# Channel shortening by lateral donor diffusion from oxide contacts

Consider a ZnO channel lying between two contact regions that are covered with SiN. In the model developed here, the covered regions supply hydrogen, each hydrogen acts as one donor, and the donors spread sideways into the channel. Wherever their density exceeds a chosen value $N_c$, the channel counts as an extension of the contact. The aim is to find how much channel length is lost in this way.

At each **Predict** prompt, write down an answer before reading on.

## 1. Premises and conventions

The coordinate $x$ runs along the channel, with the contact edges at $x=0$ and $x=L$. The density $N(x,t)$ counts the donors that have come from the contacts.

1. The density is uniform across the width and thickness of the channel, and no donors cross its top or bottom surface.
2. At $t=0$ the channel holds none of these donors: $N(x,0)=0$ for $0<x<L$.
3. For $t>0$ the contacts hold both edges at the density $N_0$.
4. Donors move by diffusion alone, with flux $J=-D\,\partial N/\partial x$ and constant diffusivity $D$. They are neither created nor lost inside the channel.
5. The threshold satisfies $0<N_c<N_0$. The shortening $\Delta L$ is the total length of channel in which $N>N_c$.

Write $r=N_c/N_0$. The complementary error function is

$$\operatorname{erfc}(y)=\frac{2}{\sqrt\pi}\int_y^\infty e^{-q^2}\,dq .$$

It falls strictly and continuously from 1 at $y=0$ towards 0 as $y\to\infty$. Each $r$ between 0 and 1 therefore has one positive inverse value, written $\operatorname{erfcinv}(r)$.

## 2. The equation of motion

Conservation of donors in a thin slice of channel gives $\partial N/\partial t=-\partial J/\partial x$. Inserting the flux with constant $D$ gives

$$\frac{\partial N}{\partial t}=D\,\frac{\partial^2N}{\partial x^2}.$$

Begin with a single contact edge at $x=0$ and a channel that extends to $x\to\infty$. The second edge returns in section 5.

**Predict:** the one-edge problem contains no fixed length. Which combination of $x$, $D$ and $t$ can the ratio $N/N_0$ depend on?

The product $Dt$ has the dimension of length squared, so the dimensionless combination is $x/\sqrt{Dt}$, up to a numerical factor. Choose

$$\eta=\frac{x}{2\sqrt{Dt}},\qquad N(x,t)=N_0 f(\eta).$$

## 3. Solving for one edge

The derivatives of $\eta$ are

$$\frac{\partial\eta}{\partial t}=-\frac{\eta}{2t},\qquad \frac{\partial\eta}{\partial x}=\frac{1}{2\sqrt{Dt}} .$$

The diffusion equation then becomes

$$-\frac{\eta}{2t}\,f'(\eta)=D\,\frac{1}{4Dt}\,f''(\eta),$$

and multiplication by $4t$ gives

$$f''+2\eta f'=0 .$$

**Predict:** this equation needs two conditions, but the original problem has three: the edge value, the initial value, and a density that vanishes far away. How do they fit together?

The edge $x=0$ corresponds to $\eta=0$, so $f(0)=1$. Letting $t\to0$ at fixed $x>0$ sends $\eta\to\infty$, and so does letting $x\to\infty$ at fixed $t$. The initial condition and the far condition therefore merge into $f(\infty)=0$.

The equation is first order in $f'$, with solution $f'=-Ae^{-\eta^2}$. Integrating from the edge,

$$f(\eta)=1-A\int_0^\eta e^{-q^2}\,dq .$$

Since $\int_0^\infty e^{-q^2}dq=\sqrt\pi/2$, the condition $f(\infty)=0$ fixes $A=2/\sqrt\pi$. Hence

$$N(x,t)=N_0\operatorname{erfc}\!\left(\frac{x}{2\sqrt{Dt}}\right).$$

This function is bounded and meets all the conditions. The diffusion equation on a half-line has at most one bounded solution with given initial and edge values, so this is the solution of the one-edge problem.

## 4. From a profile to a length

**Predict:** does the boundary $N=N_c$ lie at $x=\sqrt{Dt}$, at $x=2\sqrt{Dt}$, or at a distance that depends on $N_c$?

Setting the density equal to $N_c$ gives

$$\operatorname{erfc}\!\left(\frac{x_c}{2\sqrt{Dt}}\right)=r,
\qquad
x_c=2\sqrt{Dt}\,\operatorname{erfcinv}(r).$$

The distance depends on the threshold. Because the profile falls with $x$, the density exceeds $N_c$ for $x<x_c$. If the two contacts act independently, each removes $x_c$, and the total is $2x_c$. The next section shows when this addition is justified.

## 5. Restoring the second contact

In a finite channel, donors from the right-hand contact also reach the left half. Let $u=N/N_0$ be the solution with both edges held at 1, and define the two one-edge profiles

$$e_1=\operatorname{erfc}\!\left(\frac{x}{2\sqrt{Dt}}\right),\qquad
e_2=\operatorname{erfc}\!\left(\frac{L-x}{2\sqrt{Dt}}\right).$$

**Predict:** is $e_1+e_2$ too large or too small at the contact edges?

At each edge one term equals 1 and the other is positive, so the sum exceeds the required value 1. By contrast, $e_1$ alone equals 1 at the left edge and is less than 1 at the right edge. All three functions $u$, $e_1$ and $e_1+e_2$ start from zero inside the channel.

The maximum principle now orders them. A bounded solution of the diffusion equation that is non-negative initially and at both edges stays non-negative; jumps at the corner points $(x,t)=(0,0)$ and $(L,0)$ do not affect this. Applying it to $u-e_1$ and to $e_1+e_2-u$ gives

$$e_1\le u\le e_1+e_2 .$$

In the left half, $L-x\ge L/2$, and therefore

$$e_2\le\delta,\qquad \delta=\operatorname{erfc}\!\left(\frac{L}{4\sqrt{Dt}}\right).$$

Assume that the channel is long enough for $2\delta<r$. Three consequences follow.

- **The middle stays below threshold.** At $x=L/2$ both profiles equal $\delta$, so $u\le2\delta<r$.
- **The loss is at least $x_c$ on the left.** Since $r>\delta$, the inverse function gives $\operatorname{erfcinv}(r)<L/(4\sqrt{Dt})$, so $x_c<L/2$. Every point with $x<x_c$ has $u\ge e_1>r$.
- **The loss has an upper bound.** A point in the left half with $u>r$ must have $e_1>r-\delta$. It therefore lies at $x<2\sqrt{Dt}\,\operatorname{erfcinv}(r-\delta)$. This bound is less than $L/2$, because $r-\delta>\delta$.

The same argument, read from the other edge, applies to the right half. Adding the halves gives

$$4\sqrt{Dt}\,\operatorname{erfcinv}(r)\le\Delta L\le4\sqrt{Dt}\,\operatorname{erfcinv}(r-\delta).$$

Let $L\to\infty$ at fixed $t$. Then $\delta\to0$, and continuity of the inverse function makes the two bounds meet:

$$\boxed{\Delta L=4\sqrt{Dt}\;\operatorname{erfcinv}\!\left(\frac{N_c}{N_0}\right)}$$

This is the long-channel result for both contacts together. For a finite channel with $2\delta<r$, the pair of bounds states how far $\Delta L$ can depart from it.

## 6. Reading the result

**Predict:** what happens to the long-channel shortening if the diffusion time is multiplied by four?

It doubles, because $\Delta L\propto\sqrt t$ at fixed $D$, $N_0$ and $N_c$.

**Predict:** if $N_c$ is raised slightly, does $\Delta L$ grow or shrink?

Write $y=\operatorname{erfcinv}(r)$ and differentiate $\operatorname{erfc}(y)=r$:

$$-\frac{2}{\sqrt\pi}e^{-y^2}\frac{dy}{dr}=1,
\qquad
\frac{dy}{dr}=-\frac{\sqrt\pi}{2}e^{y^2}.$$

Multiplying by $4\sqrt{Dt}$ and by $r$ gives the response to a fractional change of the threshold at fixed $N_0$:

$$\frac{\partial\Delta L}{\partial\ln N_c}=-2\sqrt{\pi Dt}\;r\,e^{y^2}.$$

The sign is negative: a higher threshold assigns less of the channel to the contacts.

## 7. Numerical illustration: hydrogen in a ZnO channel

Take a ZnO channel of length 800 nm between two SiN-covered contact regions, held at constant temperature for 3600 s. The model uses these assumed parameters:

- edge density of hydrogen donors, $N_0$ = 10¹⁹ cm$^{-3}$;
- threshold density, $N_c$ = 10¹⁷ cm$^{-3}$;
- hydrogen diffusivity at the hold temperature, $D$ = 10⁻¹⁴ cm$^2$/s.

**Predict:** will the contacts take more or less than half of the channel?

First, the diffusion scale is $\sqrt{Dt}$ = 60 nm. The density ratio is $r$ = 0.0100, and solving $\operatorname{erfc}(y)=r$ gives $y$ = 1.821.

Next, check that the channel is long enough. Here $\delta$ = 2.4 × 10⁻⁶, so $2\delta<r$ and the bounds of section 5 apply.

The long-channel formula gives

$\Delta L$ = 4 × 60 nm × 1.821 = 437 nm.

Each contact extends by 219 nm, and the remaining channel length is 363 nm. More than half of the original channel is lost.

The donor density falls steeply from both contact edges and has its minimum in the middle of the channel, well below $N_c$. The curve is the sum of the two one-edge profiles, $N_0(e_1+e_2)$, on a logarithmic scale after 3600 s, with $D$ = 10⁻¹⁴ cm$^2$/s and $N_0$ = 10¹⁹ cm$^{-3}$. It crosses the threshold at the two marked positions, each 219 nm from its contact, and the stretch between them is the remaining channel.

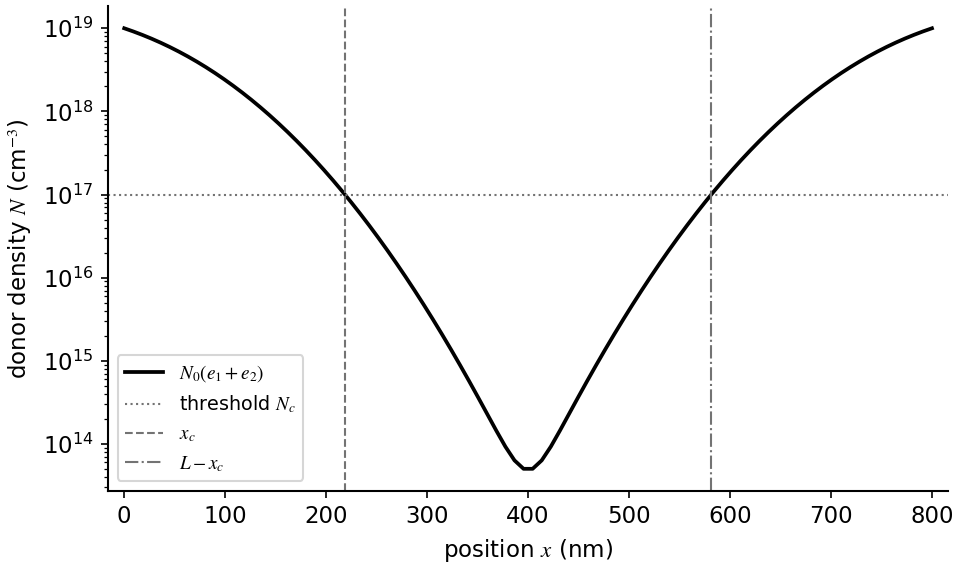

The upper bound on $\Delta L$ exceeds the long-channel value by 0.014 nm. This limits the effect of the overlap between the two donor profiles.

Taking $4\sqrt{Dt}$ as the shortening would give 240 nm, which is too small here. The inverse function exceeds 1 whenever $r<\operatorname{erfc}(1)$ = 0.157, and the chosen ratio satisfies this condition.

Finally, the threshold response is $\partial\Delta L/\partial\ln N_c$ = −58.7 nm. To first order, raising $N_c$ by 1 percent changes the shortening by −0.587 nm.

These lengths belong to the model with the assumed densities and diffusivity. Within it, the drawn channel of 800 nm acts as a channel of 363 nm after the hold.